A probe terminal receives electrons from two contacts, L and R, both at 0.50 K but held at different chemical potentials, $\mu_L$ and $\mu_R$. Energies are measured from their midpoint $\bar\mu$. In this idealised model, the arriving electrons have the occupation

$$f_{\rm in}=\lambda f_L+(1-\lambda)f_R,$$

where $\lambda$ is L's share of the coupling, the same at every energy. Each terminal has a Fermi function

$$f=\frac{1}{e^{(E-\mu)/k_BT}+1},\qquad k_B=0.0862\ \text{meV/K}.$$

The probe settles where it takes up no net charge and no net heat, and it loses no energy to the lattice.

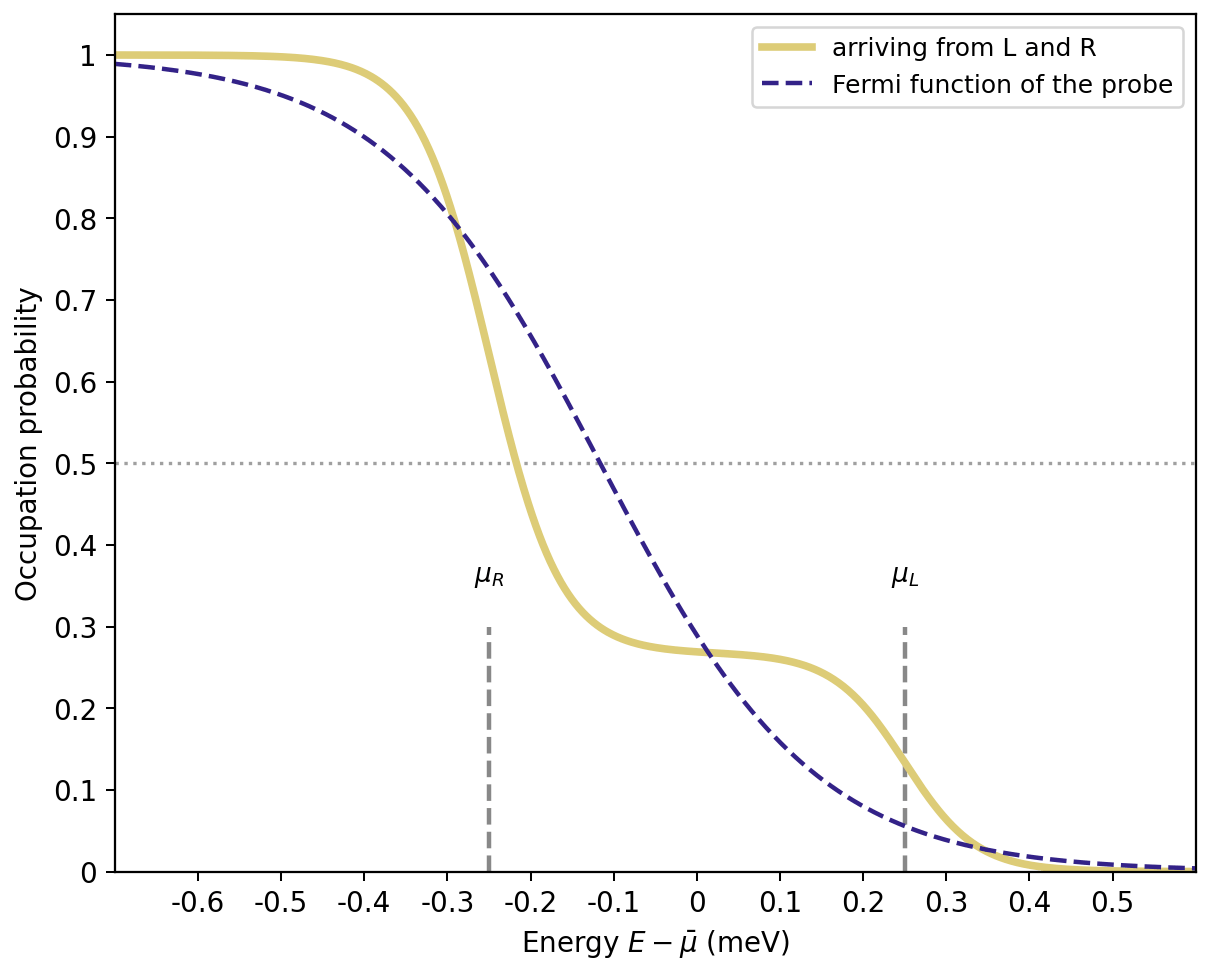

**(a)** Find $\lambda$.

**(b)** Zero net charge requires $\mu_p=\lambda\mu_L+(1-\lambda)\mu_R$ for the probe. Use this to test your $\lambda$ on the other curve.

**(c)** Find the probe's temperature $T_p$. Where does its thermal energy come from?

**Solution**

**(a)** Look at the solid curve midway between the grey markers. Each chemical potential is 0.25 meV away, nearly six times the contacts' $k_BT=0.043$ meV. So L's states are practically full there and R's practically empty: $f_L\approx1$, $f_R\approx0$. The height of the shelf is therefore $\lambda$ itself, about 0.27.

**(b)** The prediction is

$$\mu_p=0.27(0.25)+0.73(-0.25)=-0.115\ \text{meV}.$$

A Fermi function equals ½ at its chemical potential, so check where the dashed curve meets the dotted line.

**(c)** At $f=0.9$, the exponential equals $1/9$, so $\mu_p-E=k_BT_p\ln 9$. The dashed curve reaches 0.9 at about $-0.40$ meV:

$$T_p\approx\frac{0.285}{2.20\times0.0862}\ \text{K}\approx1.5\ \text{K}.$$

The probe is three times as hot as either contact. The voltage source pays for this: it keeps L supplying electrons above $\mu_p$, while R leaves states below $\mu_p$ empty. Exchanging electrons with both can balance the charge yet still deliver energy. The probe warms until it returns that energy as heat.